\section*{The two-centre heteropolar $\pi$ bond in Hückel theory}

Two atoms, C and X, share two $\pi$ electrons. The aim is to find how the difference between the atoms and the coupling between them fix the orbital energies, the electron populations, the bond order and the energy gap. At each point marked \textbf{Predict}, cover the lines below it and write down your answer first.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The $\pi$ space is spanned by one real, normalised p orbital on each atom, $\phi_{\mathrm C}$ and $\phi_{\mathrm X}$. Their overlap is set to zero. Their phases are chosen so that lobes on the same side of the molecular plane have the same sign.
\item Each $\pi$ electron obeys the same effective one-electron Hamiltonian $\hat H$, with matrix elements
\begin{equation}
\alpha_{\mathrm C}=\alpha,\qquad \alpha_{\mathrm X}=\alpha+h\beta,\qquad \beta_{\mathrm{CX}}=k\beta .
\label{eq:params}
\end{equation}
Here $\beta<0$, $h\ge 0$ and $k>0$. A positive $h$ therefore places the orbital of X below that of C.
\item The total $\pi$ energy is the sum of the energies of the occupied orbitals. In the ground state both electrons, with opposite spins, occupy the lower orbital.
\end{enumerate}

Write a molecular orbital and its energy as
\begin{equation}
\psi=c_{\mathrm C}\phi_{\mathrm C}+c_{\mathrm X}\phi_{\mathrm X},\qquad
\varepsilon=\alpha+x\beta .
\label{eq:orbital}
\end{equation}
The number $x$ measures the energy from $\alpha$ in units of $\beta$. Because $\beta$ is negative, a larger $x$ means a lower energy.

\subsection*{Step 1: the secular equations}

\textbf{Predict.} Project $\hat H\psi=\varepsilon\psi$ onto each p orbital in turn. Which two linear equations follow for the coefficients?

Projection onto $\phi_{\mathrm C}$ gives $(\alpha-\varepsilon)c_{\mathrm C}+k\beta c_{\mathrm X}=0$. Projection onto $\phi_{\mathrm X}$ gives $k\beta c_{\mathrm C}+(\alpha+h\beta-\varepsilon)c_{\mathrm X}=0$. Insert $\varepsilon=\alpha+x\beta$ and divide by $\beta$, which is not zero:
\begin{equation}
\begin{aligned}
-x\,c_{\mathrm C}+k\,c_{\mathrm X}&=0,\\
k\,c_{\mathrm C}+(h-x)\,c_{\mathrm X}&=0 .
\end{aligned}
\label{eq:secular}
\end{equation}

\subsection*{Step 2: the levels and the gap}

\textbf{Predict.} What must hold for \eqref{eq:secular} to have a solution other than $c_{\mathrm C}=c_{\mathrm X}=0$?

The determinant of the coefficients must vanish, so $-x(h-x)-k^2=0$, or
\begin{equation}
x^2-hx-k^2=0 .
\label{eq:quadratic}
\end{equation}
With the abbreviation
\begin{equation}
D=\sqrt{h^2+4k^2},
\label{eq:D}
\end{equation}
the quadratic formula gives
\begin{equation}
x_\pm=\frac{h\pm D}{2}.
\label{eq:roots}
\end{equation}
Since $k>0$, $D$ exceeds $h$. Hence $x_+>0$ and $x_-<0$: one level lies below $\alpha$ and the other above it.

\textbf{Predict.} Which root belongs to the occupied orbital, and how far apart are the levels?

The larger root, $x_+$, gives the lower energy because $\beta<0$. The gap between the occupied and the empty level is
\begin{equation}
\Delta=\varepsilon_--\varepsilon_+=(x_--x_+)\beta=-D\beta=|\beta|\sqrt{h^2+4k^2}.
\label{eq:gap}
\end{equation}

\subsection*{Step 3: the occupied orbital}

The first line of \eqref{eq:secular}, taken at $x=x_+$, fixes the ratio of the coefficients:
\begin{equation}
\frac{c_{\mathrm X}}{c_{\mathrm C}}=\frac{x_+}{k}.
\label{eq:ratio}
\end{equation}
The ratio is positive, so both coefficients can be chosen positive and the occupied orbital is bonding. With zero overlap, normalisation reads $c_{\mathrm C}^2+c_{\mathrm X}^2=1$, and therefore
\begin{equation}
c_{\mathrm X}^2=\frac{x_+^2}{x_+^2+k^2}.
\label{eq:cx}
\end{equation}

\textbf{Predict.} The denominator can be simplified without squaring $x_+$. Which property of the two roots helps?

The product of the roots of \eqref{eq:quadratic} is its constant term, $x_+x_-=-k^2$. Thus
\begin{equation}
x_+^2+k^2=x_+^2-x_+x_-=x_+(x_+-x_-)=x_+D .
\label{eq:denominator}
\end{equation}
Substitution into \eqref{eq:cx}, followed by normalisation, gives
\begin{equation}
c_{\mathrm X}^2=\frac{x_+}{D}=\frac12\left(1+\frac hD\right),\qquad
c_{\mathrm C}^2=\frac12\left(1-\frac hD\right).
\label{eq:weights}
\end{equation}

\subsection*{Step 4: populations and bond order}

The $\pi$ population of an atom is the sum of its squared coefficients over the electrons. The $\pi$ bond order is the corresponding sum of products. For two electrons in one orbital,
\begin{equation}
q_{\mathrm X}=2c_{\mathrm X}^2,\qquad q_{\mathrm C}=2c_{\mathrm C}^2,\qquad p=2c_{\mathrm C}c_{\mathrm X}.
\label{eq:definitions}
\end{equation}

\textbf{Predict.} Express all three through $h$, $k$ and $D$. What is the sum of the two populations?

The populations follow at once from \eqref{eq:weights}:
\begin{equation}
q_{\mathrm X}=1+\frac{h}{\sqrt{h^2+4k^2}},\qquad
q_{\mathrm C}=1-\frac{h}{\sqrt{h^2+4k^2}}.
\label{eq:q}
\end{equation}
They add up to 2, the number of electrons. For the bond order, \eqref{eq:ratio} gives $c_{\mathrm C}=kc_{\mathrm X}/x_+$, so that
\begin{equation}
p=\frac{2k}{x_+}\,c_{\mathrm X}^2=\frac{2k}{x_+}\,\frac{x_+}{D}=\frac{2k}{\sqrt{h^2+4k^2}}.
\label{eq:p}
\end{equation}

\subsection*{Step 5: a second route through the energy}

The total $\pi$ energy is twice the energy of the occupied orbital:
\begin{equation}
E_\pi=2(\alpha+x_+\beta)=2\alpha+(h+D)\beta .
\label{eq:energy}
\end{equation}
It is also twice the expectation value of $\hat H$ in that orbital. By \eqref{eq:params} and \eqref{eq:definitions},
\begin{equation}
E_\pi=2\alpha+h\beta\,q_{\mathrm X}+2k\beta\,p .
\label{eq:expectation}
\end{equation}

\textbf{Predict.} Differentiate the energy with respect to $h$ and to $k$, keeping $\alpha$ and $\beta$ fixed. Which quantities should appear?

The Hellmann--Feynman theorem applies because $\psi$ is a normalised eigenvector of the model Hamiltonian: the changes of its coefficients do not contribute to the first derivative of the energy. From \eqref{eq:expectation} the derivatives are therefore $\beta q_{\mathrm X}$ and $2\beta p$. Direct differentiation of \eqref{eq:energy} gives
\begin{equation}
\frac{\partial E_\pi}{\partial h}=\beta\left(1+\frac hD\right),\qquad
\frac{\partial E_\pi}{\partial k}=\beta\,\frac{4k}{D}.
\label{eq:derivatives}
\end{equation}
Equating the two forms reproduces \eqref{eq:q} and \eqref{eq:p} without the orbital coefficients.

\subsection*{Step 6: polarity and bond order on one circle}

\textbf{Predict.} The quantities $q_{\mathrm X}-1=h/D$ and $p=2k/D$ have the same denominator. What happens when their squares are added?

\begin{equation}
(q_{\mathrm X}-1)^2+p^2=\frac{h^2+4k^2}{D^2}=1 .
\label{eq:circle}
\end{equation}
The point $(q_{\mathrm X}-1,\,p)$ lies on a circle of unit radius. Its position can be given by an angle $\theta$ with
\begin{equation}
\cos\theta=q_{\mathrm X}-1,\qquad \sin\theta=p,\qquad \tan\theta=\frac{2k}{h}\quad(h>0).
\label{eq:angle}
\end{equation}
For $h=0$ the angle is $\pi/2$, both populations equal 1, and the bond order is 1. As $h$ grows at fixed $k$, $\theta$ decreases: charge moves to X and the bond order falls.

\textbf{Predict.} Multiply $h$ and $k$ by the same positive factor. Which results change?

The ratio $2k/h$ stays the same, and so do the populations and the bond order. The gap \eqref{eq:gap} is multiplied by the factor. The circle thus describes the distribution of the electrons, while $D$ sets the energy scale.

Equation \eqref{eq:circle} also relates the loss of bond order to the charge shift. Factor $1-p^2=(1-p)(1+p)$ and divide by $1+p$:
\begin{equation}
1-p=\frac{(q_{\mathrm X}-1)^2}{1+p}.
\label{eq:loss}
\end{equation}
For a small charge shift, the loss of bond order is of second order in that shift.

The charge shift $q_{\mathrm X}-1$ and the loss of bond order $1-p$ are compared in the figure as functions of $h/k$, the only combination of the parameters on which they depend. The charge shift rises linearly from the origin, whereas the loss of bond order starts with zero slope and remains the smaller of the two over the plotted range.

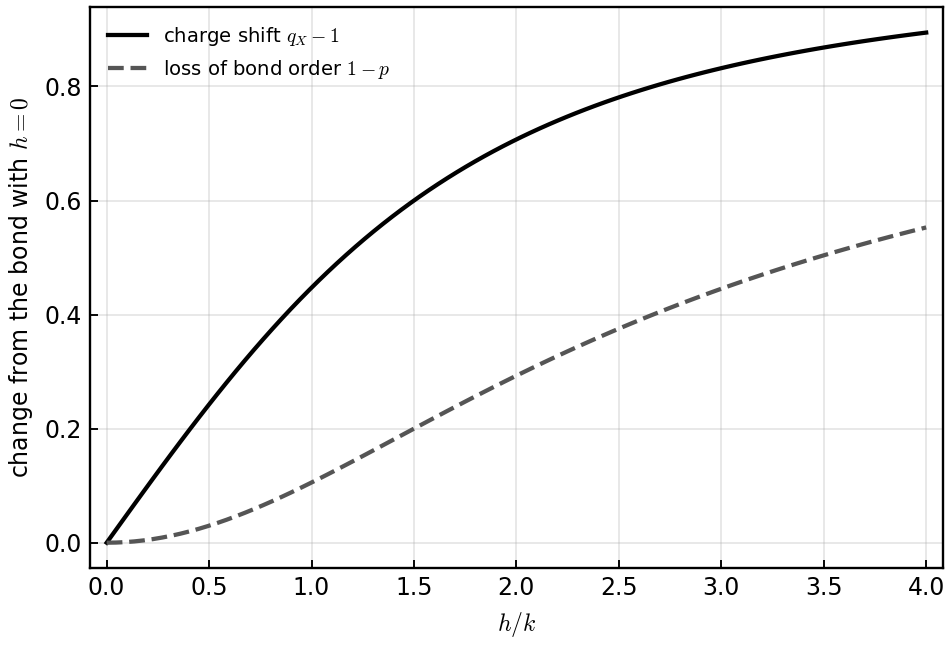

\subsection*{Numerical illustration: an imine C=N bond}

Let X be nitrogen, with each atom contributing one electron to the $\pi$ bond. The assumed model parameters are $h=0.5$ and $k=1$.

\textbf{Predict.} Before calculating, decide which atom has the larger population and whether the bond order lies above or below 1.

Equations \eqref{eq:D} and \eqref{eq:roots} give
\begin{equation}
D=2.0616,\qquad x_+=1.2808,\qquad x_-=-0.7808.
\end{equation}
The gap is therefore $\Delta=2.0616\,|\beta|$. From \eqref{eq:q} and \eqref{eq:p},
\begin{equation}
q_{\mathrm N}=1.2425,\qquad q_{\mathrm C}=0.7575,\qquad p=0.9701.
\end{equation}
Nitrogen has the larger population, and the bond order lies below 1. Relative to one $\pi$ electron per atom, 0.2425 electrons have moved from carbon to nitrogen, while the bond order has dropped by 0.0299. The circle relation confirms the pair of values:
\begin{equation}
(q_{\mathrm N}-1)^2+p^2=0.0588+0.9412=1 .
\end{equation}